# Ozone oxidation of germanium: response of a logarithmically growing layer to changed conditions

## Problem

In the modification step of an atomic layer etch, ozone oxidises a germanium surface. The modified depth $x$ is the oxide thickness. It is treated as a continuous variable and is zero at the start of an exposure unless stated otherwise. The model has three premises.

1. The growth rate is proportional to the probability that the rate-limiting species crosses the oxide already present. This probability falls exponentially with thickness from $x=0$ onward, with a decay length $L$:
$$\frac{dx}{dt}=r_0\,e^{-x/L}. \tag{1}$$
2. The initial rate is $r_0=Cp\,e^{-E_0/k_BT}$, where $p$ is the ozone partial pressure, $T$ the temperature, $E_0$ an activation energy and $C$ a constant. Pressure and temperature do not vary during an exposure.
3. Each unit of oxide thickness consumes a fixed thickness of germanium, and the removal step takes off oxide without attacking germanium. In a repeating cycle the etch per cycle is therefore proportional to the oxide thickness grown in one exposure.

Two mechanisms are considered for premise 1.

- **Mechanism A.** Charge tunnels through a rectangular barrier of width $x$ and height $\Phi$ above the carrier energy, with effective mass $m^*$. Neither $\Phi$ nor $m^*$ depends on thickness or temperature. The probability is taken as the WKB exponential, with a constant prefactor included in $C$.
- **Mechanism B.** The species crosses a thermal barrier that rises linearly with thickness, $E(x)=E_0+\gamma x$, with $\gamma$ independent of temperature.

The reference exposure lasts $t=$ 10 s at $T=$ 500 K. The assumed parameters are $\Phi=$ 1.0 eV, $m^*/m_e=$ 0.2, $E_0=$ 0.3 eV and, at the reference conditions, $r_0=$ 2 nm/s. The slope $\gamma$ is assumed to have the value that gives both mechanisms the same $L$ at the reference temperature. All results are those of this model.

**(a)** Derive $x(t)$ and its response to small changes of $t$, $r_0$ and $L$.

For each change below, start again from the reference state. Predict the sign and size of the effect by reasoning, then calculate it.

**(b)** The exposure is made ten times longer.

**(c)** The ozone pressure is doubled.

**(d)** In mechanism A, the barrier is raised to $\Phi'=$ 1.2 eV at fixed $r_0$.

**(e)** The temperature is raised to $T'=$ 550 K, in each mechanism.

**(f)** Every removal step leaves $x_0=$ 0.5 nm of oxide behind.

**(g)** The exposure is made ten times longer for a trench whose floor receives an assumed constant fraction $f=$ 0.1 of the pressure at the top. Does the floor catch up?

## Solution

### (a) Growth law and response coefficients

In mechanism A the amplitude under the barrier decays with the constant $\kappa=\sqrt{2m^*\Phi}/\hbar$, so the probability contains the factor $e^{-2\kappa x}$. In mechanism B the Boltzmann factor splits into $e^{-E_0/k_BT}\,e^{-\gamma x/k_BT}$, and the first factor belongs to $r_0$. Both have the form of Eq. (1), with

$$L_A=\frac{\hbar}{2\sqrt{2m^*\Phi}},\qquad L_B=\frac{k_BT}{\gamma}. \tag{2}$$

Separate the variables in Eq. (1) and integrate from a starting thickness $x_0$:

$$\int_{x_0}^{x}e^{x'/L}\,dx'=L\left(e^{x/L}-e^{x_0/L}\right)=r_0t.$$

Define the time $\tau=L/r_0$ and the reduced exposure $u=t/\tau$. Then

$$x=L\ln\left(e^{x_0/L}+u\right), \tag{3}$$

and for a bare starting surface this is the direct logarithmic law,

$$\boxed{x=L\ln(1+u)=L\ln\left(1+\frac{r_0t}{L}\right)}. \tag{4}$$

For $u\ll1$ it reduces to linear growth, $x\approx r_0t$. For $u\gg1$, called long exposure here, it becomes $x\approx L\ln u$.

The reference state has $L=$ 0.218 nm, which requires $\gamma=$ 0.197 eV/nm in mechanism B. It follows that $\tau=$ 0.109 s, $u=$ 91.6 and

**$x=$ 0.988 nm.**

Differentiating Eq. (4), each time with the other two of $t$, $r_0$ and $L$ fixed, gives

$$\frac{\partial x}{\partial\ln t}=\frac{\partial x}{\partial\ln r_0}=Ls,\qquad \frac{\partial x}{\partial\ln L}=x-Ls,\qquad s=\frac{u}{1+u}. \tag{5}$$

The first two coefficients are positive. So is the third, because

$$\frac{x}{L}=\int_0^u\frac{dv}{1+v}>\frac{u}{1+u}=s.$$

The reference state has $s=$ 0.989, so we set $s\approx1$ for the predictions. To first order in the logarithmic changes,

$$\Delta x\approx L\,\Delta\ln(r_0t)+(x-L)\,\Delta\ln L. \tag{6}$$

A small relative change of $L$ is thus more effective than the same relative change of rate or time, by the factor $(x-L)/L=$ 3.53.

### (b) Tenfold exposure

**Reasoning.** Inserting Eq. (4) into Eq. (1) gives the rate $dx/dt=L/(t+\tau)$. For $t\gg\tau$ this means $dx\approx L\,d\ln t$, so equal factors in time add equal thicknesses. The depth rises, by about $L\ln10$. This is 2.303 $L$, or 0.502 nm.

**Calculation.** Multiplying $u$ by a factor $n$ in Eq. (4) changes the depth by

$$\Delta x=L\ln\frac{1+nu}{1+u}=L\ln n-L\ln\left(1+\frac{n-1}{1+nu}\right). \tag{7}$$

For $n>1$ the subtracted term is positive and tends to zero as $u\to\infty$. Hence $L\ln10$ is both an upper bound on the gain per decade and its long-exposure limit. With $n=10$, **$\Delta x=$ +0.500 nm** and the depth becomes 1.49 nm. Ten times the exposure yields 51 % more oxide.

Equation (4) has no finite limit as $t\to\infty$, so the layer does not saturate. To double its depth one needs $1+u'=(1+u)^2$, that is $t'=(2+u)\,t$, which is 936 s.

### (c) Doubled ozone pressure

**Reasoning.** The pressure multiplies $r_0$ and leaves $L$ unchanged. Equation (4) contains $r_0$ and $t$ as a product, so doubling the pressure is equivalent to doubling the time. The depth rises by about $L\ln2=$ 0.151 nm.

**Calculation.** Equation (7) with $n=2$ gives **$\Delta x=$ +0.150 nm**, an increase of 15 %.

The initial rate doubles, but the final rate $L/(t+\tau)$ grows by a factor of just 1.005, since the change merely halves $\tau$. The additional oxide nearly halves the crossing probability, and this almost cancels the doubled supply.

### (d) Higher tunnelling barrier

**Reasoning.** By Eq. (2), $L\propto\Phi^{-1/2}$. A higher barrier shortens $L$, and since $\partial x/\partial\ln L>0$ the layer becomes thinner. Equation (6) predicts

$$\Delta x\approx-\tfrac12(x-L)\ln\frac{\Phi'}{\Phi},$$

which is −0.0702 nm. The relative loss of depth must be smaller than that of $L$, because a shorter $L$ raises $u=r_0t/L$ and with it the logarithm in Eq. (4).

**Calculation.** The new decay length is $L'=$ 0.199 nm, and the new reduced exposure is 100. Equation (4) gives a depth of 0.920 nm, so **$\Delta x=$ −0.0681 nm**. The depth falls by 6.9 % while $L$ falls by 8.7 %. The limiting gain per decade falls in proportion to $L$, to 0.459 nm.

### (e) Higher temperature

**Reasoning.** In both mechanisms the initial rate is multiplied by

$$\rho=\exp\left[\frac{E_0}{k_B}\left(\frac1T-\frac1{T'}\right)\right],$$

which equals 1.88. In mechanism A the decay length stays the same, so the depth rises by about $L\ln\rho=$ 0.138 nm.

In mechanism B the decay length also grows, since $L\propto T$. Both terms of Eq. (6) are then positive:

$$\Delta x\approx L\ln\rho+(x-L)\ln\frac{T'}{T},$$

which is 0.212 nm. Mechanism B should respond more strongly.

**Calculation.** With $\theta=T'/T$, Eq. (4) gives

$$x_A=L\ln(1+\rho u),\qquad x_B=\theta L\ln\left(1+\frac{\rho u}{\theta}\right). \tag{8}$$

The depths are 1.13 nm and 1.22 nm, so **$\Delta x_A=$ +0.137 nm** and **$\Delta x_B=$ +0.227 nm**.

The second result exceeds its prediction by 0.015 nm. At long exposure Eq. (8) contains the term $\theta L\ln\rho$, where the first-order estimate has $L\ln\rho$. The cross term $(\theta-1)L\ln\rho=$ 0.014 nm accounts for most of the difference.

The two mechanisms give identical curves $x(t)$ at the reference temperature, but a change of temperature separates them. The long-exposure slope of $x$ against $\ln t$ is $L$, whatever the value of $r_0$. At $T'$ the limiting gain per decade therefore remains 0.502 nm in mechanism A and rises to 0.553 nm in mechanism B.

Mechanisms A and B at $T'=$ 550 K, Eq. (8), are compared in the figure with their common curve at $T=$ 500 K, Eq. (4), at the same ozone pressure and on a logarithmic time axis. At short exposure the two heated layers grow alike, as $x\approx\rho r_0t$. At long exposure the curve of mechanism A runs parallel to the reference curve, $L\ln\rho=$ 0.138 nm above it, whereas that of mechanism B is steeper by the factor $\theta=$ 1.1 and draws steadily away.

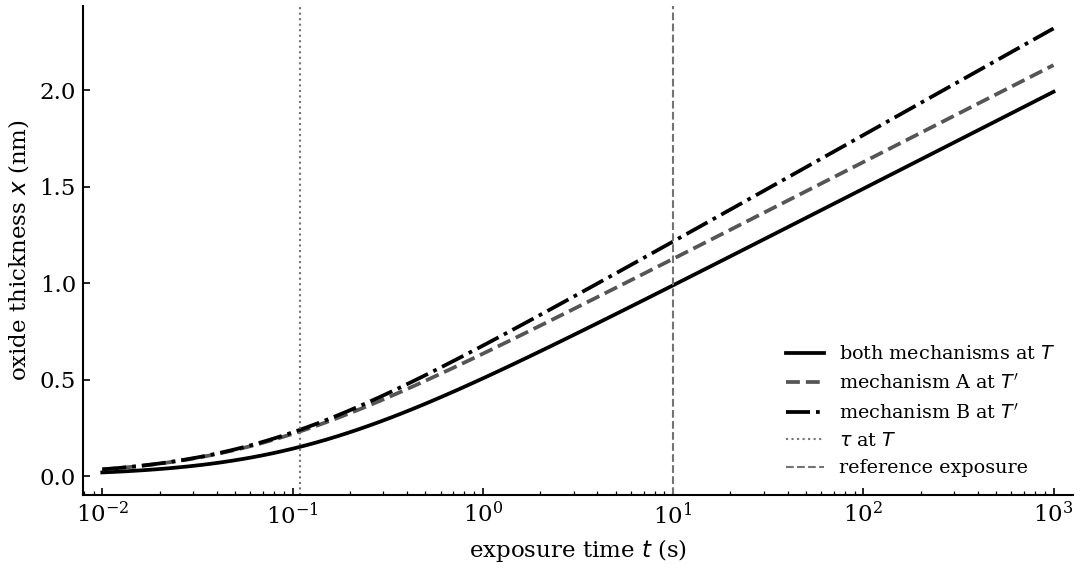

### (f) Incomplete removal

**Reasoning.** Equation (1) depends on the present thickness and contains no memory of how it arose. A residue therefore acts as a head start, equal to the time needed to grow it from a bare surface:

$$t_0=\tau\left(e^{x_0/L}-1\right).$$

Here $t_0=$ 0.970 s. The residue is about half of the reference depth, yet it is worth about a tenth of the exposure time. The final depth should rise slightly, by about $Lt_0/t=$ 0.0212 nm. The newly grown thickness $x-x_0$, and with it the etch per cycle, should fall to about half.

**Calculation.** Subtracting Eq. (4) from Eq. (3) gives

$$\Delta x=L\ln\left(1+\frac{t_0}{t+\tau}\right), \tag{9}$$

so **$\Delta x=$ +0.0200 nm** and the final depth is 1.01 nm. Of this, 0.508 nm is new oxide, and the etch per cycle falls by 49 %.

The opposite signs of the two responses follow from Eq. (3):

$$\frac{\partial x}{\partial x_0}=e^{-(x-x_0)/L}.$$

For any $t>0$ this derivative lies between 0 and 1. Thus $x$ increases with $x_0$, while $x-x_0$ decreases.

### (g) Tenfold exposure in a trench

**Reasoning.** The floor has the reduced exposure $fu$. Once both surfaces are in the long-exposure range, each gains about $L\ln10$ per decade. The lag of the floor should then stay close to $L\ln(1/f)=$ 0.502 nm. Adding nearly the same thickness to both surfaces should bring their ratio closer to 1.

**Calculation.** By Eq. (4), the lag $D$ and the depth ratio $Q$ of floor to top are

$$D=L\ln\frac{1+u}{1+fu},\qquad Q=\frac{\ln(1+fu)}{\ln(1+u)}. \tag{10}$$

Equation (5) gives $\partial D/\partial\ln t=L[s(u)-s(fu)]$, which is positive because $s$ increases with its argument. The lag therefore grows towards $L\ln(1/f)$.

For the ratio, put $y=x/L$, so that $s=1-e^{-y}$ and

$$\frac{\partial\ln x}{\partial\ln t}=\frac{1-e^{-y}}{y}=\int_0^1e^{-yv}\,dv.$$

The integral decreases with $y$. The thinner layer on the floor thus has the larger relative growth, and $Q$ increases.

On going to the tenfold exposure, **the lag rises from 0.482 nm to 0.500 nm, and the ratio rises from 0.512 to 0.664**. The floor gains in relative terms and falls slightly further behind in absolute terms.

For $fu\gg1$, Eq. (10) becomes $Q\approx1-\ln(1/f)/\ln u$. A target ratio $Q$ then requires $u\approx f^{-1/(1-Q)}$. For $Q=$ 0.8 this estimate gives an exposure of 1.09 × 10⁴ s, and numerical solution of Eq. (10) gives 1.09 × 10⁴ s.

### Results for the flat surface

| Change | Predicted $\Delta x$ (nm) | Calculated $\Delta x$ (nm) | Change of etch per cycle (%) |
|---|---|---|---|
| (b) Tenfold exposure | +0.502 | +0.500 | +50.6 |
| (c) Doubled pressure | +0.151 | +0.150 | +15.2 |
| (d) Higher barrier, mechanism A | −0.0702 | −0.0681 | -6.9 |
| (e) Higher temperature, mechanism A | +0.138 | +0.137 | +13.9 |
| (e) Higher temperature, mechanism B | +0.212 | +0.227 | +23.0 |
| (f) Residual oxide | +0.0212 | +0.0200 | -48.6 |